# Does a poor first guess make heavy atoms slow?

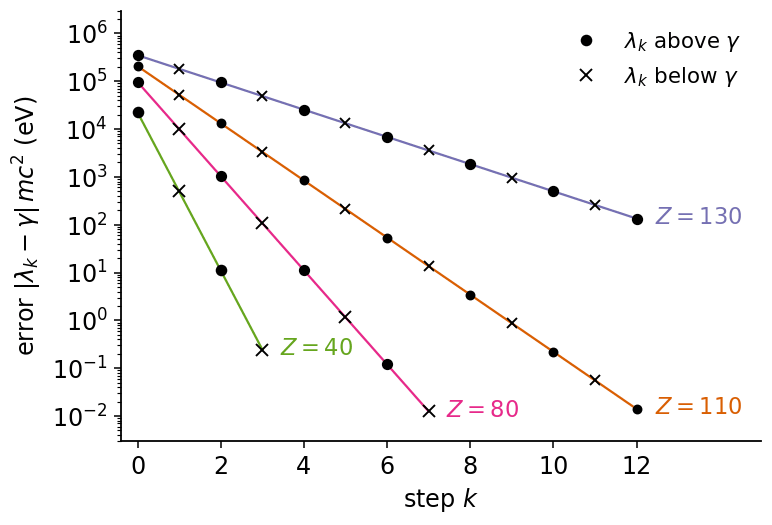

**Claim:** "The iteration takes longer for a heavy nucleus because it starts further from the answer."

The answer sought is $\gamma$, the 1s energy of one electron at a point nucleus, from the Dirac equation, in units of $mc^2$ with rest energy included. Each step puts a trial energy $\lambda_k$ into the equation for the spinor's small component, then solves for a new energy, $\lambda_{k+1}$.

## Give both the same start

Begin at the first dot of the $Z=80$ line and move right, at constant height, to the $Z=130$ line. The marker you meet there has practically the same error. Now follow each line for five more steps. $Z=80$ comes down to about 1 eV, while $Z=130$ is still at thousands of eV. A worse start costs $Z=130$ only the few steps before the meeting point; the rest of the delay comes from the slope.

## The first dot sets the slope

Raising the trial energy lowers the new one, in proportion to the small component's weight relative to the large one's. For this state that ratio is the same at every step, so the error obeys

$$\text{new error}=-q\times\text{old error},\qquad q=\frac{1-\gamma}{1+\gamma}=\frac{B}{2mc^2-B}.$$

The minus sign makes dots and crosses alternate. $B$ is the binding energy, and it is also the height of the first dot, because the iteration starts at $\lambda_0=1$, an unbound electron at rest.

For $Z=80$, the first dot lies near 100 keV. With $2mc^2=1022$ keV, $q\approx100/922\approx0.11$: nearly one decade per step, as drawn.

**Your turn:** for $Z=92$ the same model gives $B\approx132$ keV. Which step first brings the error below 1 eV, and is its marker a dot or a cross?

*Answer:* $q\approx132/890\approx0.148$. Step 6 leaves about 1.4 eV and step 7 about 0.2 eV, so it is step 7, a cross.